# Likelihood-ratio sensitivities and the rate-control sum rule in kinetic Monte Carlo

How does a lattice simulation respond to a small change in one rate constant? The answer can be read from paths run at the unchanged constants. Cover the text after each **Predict** and commit to an answer before reading on.

## 1. Premises and conventions

1. A finite lattice of $L$ sites has configurations $x$. The configuration changes by elementary steps $j=1,\dots,M$. Forward and reverse steps carry separate labels.
2. At place $\alpha$, step $j$ fires with probability $k_j\,g_{j\alpha}(x)\,dt$ in time $dt$. The factor $g_{j\alpha}\ge 0$ says whether the step can occur there and may contain lateral interactions. It does not depend on any rate constant.
3. The total propensity of step $j$ is $a_j(x)=k_jh_j(x)$, with $h_j=\sum_\alpha g_{j\alpha}$. The sum over steps is $a_0=\sum_j a_j$.
4. A path runs from time 0 to $T$. Its initial distribution $p_0$ does not depend on the rate constants.
5. $N_j$ is the number of firings of step $j$ along the path. Angle brackets are averages over paths.
6. Temperature and gas pressures are fixed, and pressures are absorbed in the $k_j$. The derivative $\partial_j$ means $\partial/\partial\ln k_j=k_j\,\partial/\partial k_j$ with all other rate constants held fixed.

For the steady-state results we also assume that every configuration can be reached from every other one.

## 2. The probability density of a path

Let the path start in $x_0$ and fire $n$ times: step $j_i$ at place $\alpha_i$ and time $t_i$, leading from $x_{i-1}$ to $x_i$.

**Predict.** Which two kinds of factor make up its probability density?

One kind is for waiting, the other for firing. In configuration $x$ the probability $s$ that nothing has fired obeys $ds/dt=-a_0(x)s$, so a wait of length $\tau$ contributes $e^{-a_0(x)\tau}$. Each firing contributes its own rate $k_{j_i}g_{j_i\alpha_i}(x_{i-1})$. The waits, including the last one up to $T$, combine into one integral:

$$P=p_0(x_0)\left[\prod_{i=1}^{n}k_{j_i}g_{j_i\alpha_i}(x_{i-1})\right]\exp\left(-\int_0^T a_0(x(t))\,dt\right).$$

In the product, $k_j$ occurs once for every firing of step $j$. Therefore

$$\ln P=\sum_j N_j\ln k_j-\sum_j k_j\int_0^T h_j\,dt+\text{terms free of all }k_j .$$

**Predict.** Differentiate with respect to $\ln k_j$ for one given path. What remains?

The first sum gives $N_j$, the second gives $-k_j\int h_j\,dt$. The result is the weight

$$W_j\equiv\partial_j\ln P=N_j-\int_0^T a_j\,dt .$$

It compares the firings that occurred with the propensity accumulated along the same path.

## 3. From the weight to the covariance

Let $f$ be a quantity computed from the path. We allow it to depend explicitly on the rate constants, because this will soon be useful. Its average is the sum and integral of $fP$ over all paths. Since $\partial_jP=P\,W_j$, the product rule gives

$$\partial_j\langle f\rangle=\langle\partial_jf\rangle+\langle fW_j\rangle. \tag{A}$$

May the derivative be taken inside the sum over paths? The lattice is finite, so $a_0\le A$ for some constant $A$, throughout a small neighbourhood of the chosen rate constants. Summing over the possible firings gives at most $A^n$, and the ordered firing times fill a volume $T^n/n!$. Paths with $n$ firings thus have total weight at most $(AT)^n/n!$. Also $|W_j|\le n+AT$. If $f$ and $\partial_jf$ grow no faster than a power of $n$, the differentiated series converges uniformly, and the exchange is justified.

**Predict.** What does (A) say for $f=1$?

The left side is the derivative of 1, which vanishes. Hence

$$\langle W_j\rangle=0,\qquad \langle N_j\rangle=\int_0^T\langle a_j\rangle\,dt .$$

Because the weight has zero mean, $\langle fW_j\rangle$ is a covariance. For an $f$ without explicit dependence on $k_j$, such as a number of firings,

$$\boxed{\;\frac{\partial\langle f\rangle}{\partial\ln k_j}=\mathrm{Cov}\!\left(f,\;N_j-\int_0^T a_j\,dt\right)\;}$$

If $f$ contains $k_j$ explicitly, as $\int a_j\,dt$ does, the term $\langle\partial_jf\rangle$ must be added.

## 4. The variance of the weight

**Predict.** Insert $f=W_j$ in (A). Which term is the variance, and what is $\partial_jW_j$ on a given path?

On a given path $N_j$ is a fixed integer, while $a_j$ is proportional to $k_j$. So $\partial_jW_j=-\int a_j\,dt$. The left side of (A) is $\partial_j\langle W_j\rangle=0$, and we obtain

$$0=-\left\langle\int_0^T a_j\,dt\right\rangle+\langle W_j^2\rangle .$$

With the mean count found above,

$$\boxed{\;\mathrm{Var}(W_j)=\langle N_j\rangle\;}$$

Write $\langle N_j\rangle=LT\,\bar r_j$, where $\bar r_j$ is the firing rate per site averaged over the window. If $\bar r_j$ tends to a nonzero constant as $T$ and $L$ grow, the variance grows as $T$ times system size.

What does this do to an estimate? For any constant $c$, the quantity $(f-c)W_j$ has the same mean as $fW_j$, because $\langle W_j\rangle=0$. A constant part $c$ left in $f$ adds nothing to the mean, yet it adds the noise term $cW_j$, with standard deviation $|c|\sqrt{\langle N_j\rangle}$. Averaged over $n_{\rm p}$ independent paths and divided by $|c|$, this term has standard deviation $\sqrt{\langle N_j\rangle/n_{\rm p}}$. To bring it down to $\varepsilon$ takes

$$n_{\rm p}=\frac{\langle N_j\rangle}{\varepsilon^2}$$

paths. Subtracting $c$ removes this term.

## 5. Rescaling time

Let step $P$ release the product, and let no step consume it. The turnover frequency (TOF) per site over the window is $J_T=\langle N_P\rangle/(LT)$.

**Predict.** Multiply every rate constant by $\lambda>0$. How is a window of length $T$ related to the original process?

Replace $k_j$ by $\lambda k_j$ in the path density and set $u=\lambda t$. The $n$ firings supply a factor $\lambda^n$, which cancels against $dt_1\cdots dt_n=\lambda^{-n}du_1\cdots du_n$. The exponent becomes

$$-\lambda\int_0^T a_0\,dt=-\int_0^{\lambda T}a_0\,du .$$

This is the original path density for a window of length $\lambda T$. Counts do not change when the clock is relabelled, so

$$\langle N_P\rangle(T;\lambda k)=\langle N_P\rangle(\lambda T;k).$$

Differentiate with respect to $\lambda$ and set $\lambda=1$. On the left, every rate constant changes, and the chain rule gives a sum over all steps. On the right, the window changes, and $\partial\langle N_P\rangle/\partial T=\langle a_P\rangle_T$ is the mean propensity at time $T$. Hence

$$\sum_{j=1}^{M}\partial_j\langle N_P\rangle=T\,\langle a_P\rangle_T .$$

Define the window sensitivities $S_j(T)=\partial_j\ln J_T$. Since $L$ and $T$ are fixed in $\partial_j$, division by $\langle N_P\rangle$ yields

$$\sum_jS_j(T)=\frac{T\,\langle a_P\rangle_T}{\langle N_P\rangle}. \tag{B}$$

The right side is the final production rate divided by its average over the window.

## 6. The steady state

Collect the probabilities of the configurations in a row vector $p(t)$. It obeys $dp/dt=pQ$, where $Q$ is the generator: its off-diagonal entries are transition rates and its rows sum to zero. Under our premises there is one stationary distribution $\pi$ with $\pi Q=0$, and $p(t)$ approaches it exponentially. The steady TOF is

$$J=\frac1L\sum_x\pi(x)\,a_P(x),$$

which we take to be positive.

**Predict.** What happens to $\pi$ and to $J$ when all rate constants are multiplied by $\lambda$?

$Q$ becomes $\lambda Q$, and $\pi(\lambda Q)=0$ has the same solution $\pi$. The propensity $a_P$ gains one factor $\lambda$. So $J(\lambda k)=\lambda J(k)$. The components of $\pi$ solve linear equations and are therefore rational functions of the rate constants, so $J$ is differentiable. Differentiating at $\lambda=1$ gives $\sum_j\partial_jJ=J$, or

$$\boxed{\;\sum_{j=1}^{M}S_j=1,\qquad S_j=\frac{\partial\ln J}{\partial\ln k_j}\;}$$

The sum includes adsorption, desorption, diffusion and reaction, each in both directions where both occur.

Do the window sensitivities approach these values? Split the mean count:

$$\langle N_P\rangle=LTJ+\int_0^T\sum_x[p(t)-\pi](x)\,a_P(x)\,dt .$$

Here $p(t)-\pi=(p_0-\pi)e^{Qt}$. The components of $p_0-\pi$ sum to zero, and on such vectors $e^{Qt}$ is bounded by $Ce^{-\gamma t}$ with $\gamma>0$. Its derivative is

$$\partial_je^{Qt}=\int_0^t e^{Qu}(\partial_jQ)e^{Q(t-u)}\,du,$$

which is bounded on them by a constant times $te^{-\gamma t}$. The remainder integral and its derivative thus stay bounded as $T$ grows. Dividing by $LT$ gives $S_j(T)=S_j+O(1/T)$.

**Predict.** A forward constant $k_f$ and its reverse $k_r$ are changed together at fixed ratio. What is the response?

Both logarithms change equally, so the chain rule gives $S_f+S_r$. This is the rate control of the reversible pair. Grouping the terms does not change the total, so the rate controls also sum to 1.

## 7. Water-gas shift on a pair of Pt(111) sites

Consider CO + H$_2$O → CO$_2$ + H$_2$ on a model of two neighbouring sites of a Pt(111) surface, isolated from all others. Thus $L=2$. The mechanism and its five rate constants are assumed, so the results belong to the model. An asterisk marks an empty site or an adsorbed species.

| $j$ | assumed step | assumed $k_j$ (s$^{-1}$) |
|---|---|---|
| 1 | CO(g) + * → CO* | 4.0 |
| 2 | CO* → CO(g) + * | 2.0 |
| 3 | H$_2$O(g) + * → O* + H$_2$(g) | 1.0 |
| 4 | O* + H$_2$(g) → H$_2$O(g) + * | 1.0 |
| 5 | CO* + O* → CO$_2$(g) + 2* | 10.0 |

Step 5 is the product step $P$, and its reverse is left out of the model. The factors $h_1=h_3$ equal the number of empty sites, $h_2$ the number of CO*, and $h_4$ the number of O*. The factor $h_5$ is 1 if the pair holds one CO* and one O*, and 0 otherwise.

### Steady TOF

There are six occupancies: empty, C (one CO*), O (one O*), CC, OO, and X (one CO* and one O*). Let $w$ be a stationary probability divided by that of the empty pair. Balance of gain and loss for CC and OO gives

$$w_{CC}=\frac{k_1}{2k_2}w_C,\qquad w_{OO}=\frac{k_3}{2k_4}w_O .$$

With these, the balances for C and O reduce to

$$(k_2+k_3)w_C=2k_1+k_4w_X,\qquad(k_1+k_4)w_O=2k_3+k_2w_X .$$

The balance for X is $(k_2+k_4+k_5)w_X=k_3w_C+k_1w_O$. Insert $w_C$ and $w_O$ and collect the terms in $w_X$. Using

$$k_4-\frac{k_3k_4}{k_2+k_3}=\frac{k_2k_4}{k_2+k_3},\qquad k_2-\frac{k_1k_2}{k_1+k_4}=\frac{k_2k_4}{k_1+k_4},$$

we find

$$w_X=\frac{2k_1k_3\,\sigma}{k_5+k_2k_4\,\sigma},\qquad\sigma=\frac1{k_2+k_3}+\frac1{k_1+k_4}.$$

Normalisation then gives the TOF per site:

$$J=\frac{k_5w_X}{2Z},\qquad Z=1+w_C\left(1+\frac{k_1}{2k_2}\right)+w_O\left(1+\frac{k_3}{2k_4}\right)+w_X .$$

For the assumed constants $J=$ 0.247 s$^{-1}$. Differentiating $\ln J$ gives the steady $S_j$.

### The covariances, without sampling noise

Take a window $T=$ 20 s that starts with both sites empty. The covariance can be computed from linear equations for averages restricted to each occupancy. Let the row vectors $n$, $m$ and $c$ contain the averages of $N_5$, $W_j$ and $N_5W_j$, each restricted to paths that are in the given occupancy at time $t$. Let $B_5$ contain the transition rates of step 5, and let $Q_j=\partial_jQ$ be the part of the generator due to step $j$.

**Predict.** Which events change the product $N_5W_j$?

A firing of step 5 raises $N_5$ by 1. A firing of step $j$ raises $W_j$ by 1, and between firings $W_j$ falls at rate $a_j$. For $j=5$ both factors jump together, and $(N_5+1)(W_5+1)$ contains an additional 1. Therefore

$$\dot p=pQ,\quad\dot n=nQ+pB_5,\quad\dot m=mQ+pQ_j,$$

$$\dot c=cQ+nQ_j+mB_5+\delta_{j5}\,pB_5 .$$

At the start $n=m=c=0$. The components of $c(T)$ sum to $\langle N_5W_j\rangle=\mathrm{Cov}(N_5,W_j)$. Division by $\langle N_5\rangle$ gives $S_j(T)$.

**Predict.** Which $S_j$ is largest, and can faster CO adsorption lower the TOF?

| $j$ | $\langle N_j\rangle=\mathrm{Var}(W_j)$ | $S_j(T)$ from covariance | steady $S_j$ |
|---|---|---|---|
| 1 | 55.6 | −0.296 | −0.309 |
| 2 | 44.6 | 0.370 | 0.386 |
| 3 | 13.9 | 0.844 | 0.847 |
| 4 | 3.82 | −0.120 | −0.122 |
| 5 | 9.88 | 0.202 | 0.198 |
| sum | | 0.999 | 1.00 |

Splitting of water, step 3, has the largest steady sensitivity. Faster CO adsorption does lower the steady TOF: $S_1$ is negative, because a rise in $k_1$ increases $Z$ by a larger fraction than $w_X$.

The steady column sums to 1. The window column has the sum required by (B), whose right side, computed from $p(T)$, is 0.999.

At fixed ratios $k_1/k_2$ and $k_3/k_4$, the rate controls are 0.0772 for CO exchange, 0.725 for water splitting and 0.198 for CO$_2$ formation. Water splitting has the largest, and the three sum to 1.

CO exchange has the largest rate control when CO adsorption is slow, water splitting when it is fast. The figure shows the three steady rate controls and their sum against $k_1$, with $k_2=$ 2.0 s$^{-1}$, $k_3=$ 1.0 s$^{-1}$, $k_4=$ 1.0 s$^{-1}$ and $k_5=$ 10.0 s$^{-1}$ held fixed. Control passes from one step pair to the other, while the sum stays at 1.

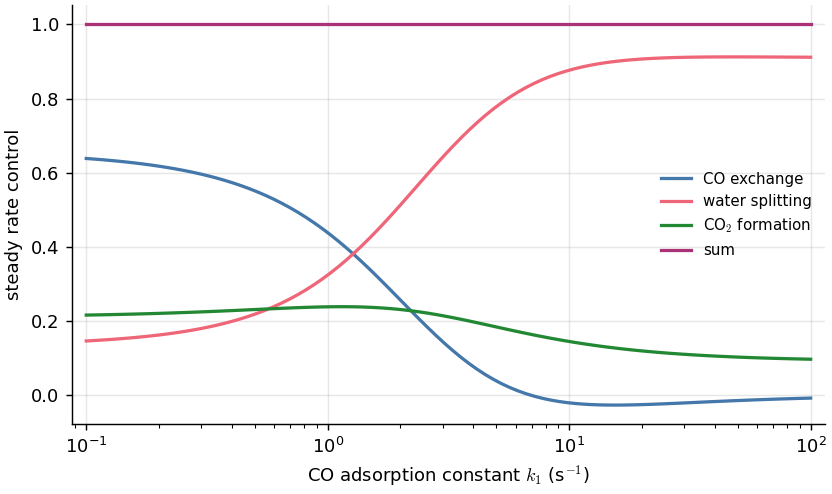

Finally, consider the noise in a sampled estimate for step 1. If the constant part of $f$ is not subtracted, bringing its relative noise down to $\varepsilon=$ 0.05 takes $\langle N_1\rangle/\varepsilon^2=$ 2.2 × 10⁴ paths. Doubling the number of independent pairs doubles $\langle N_1\rangle$, and with it this number of paths.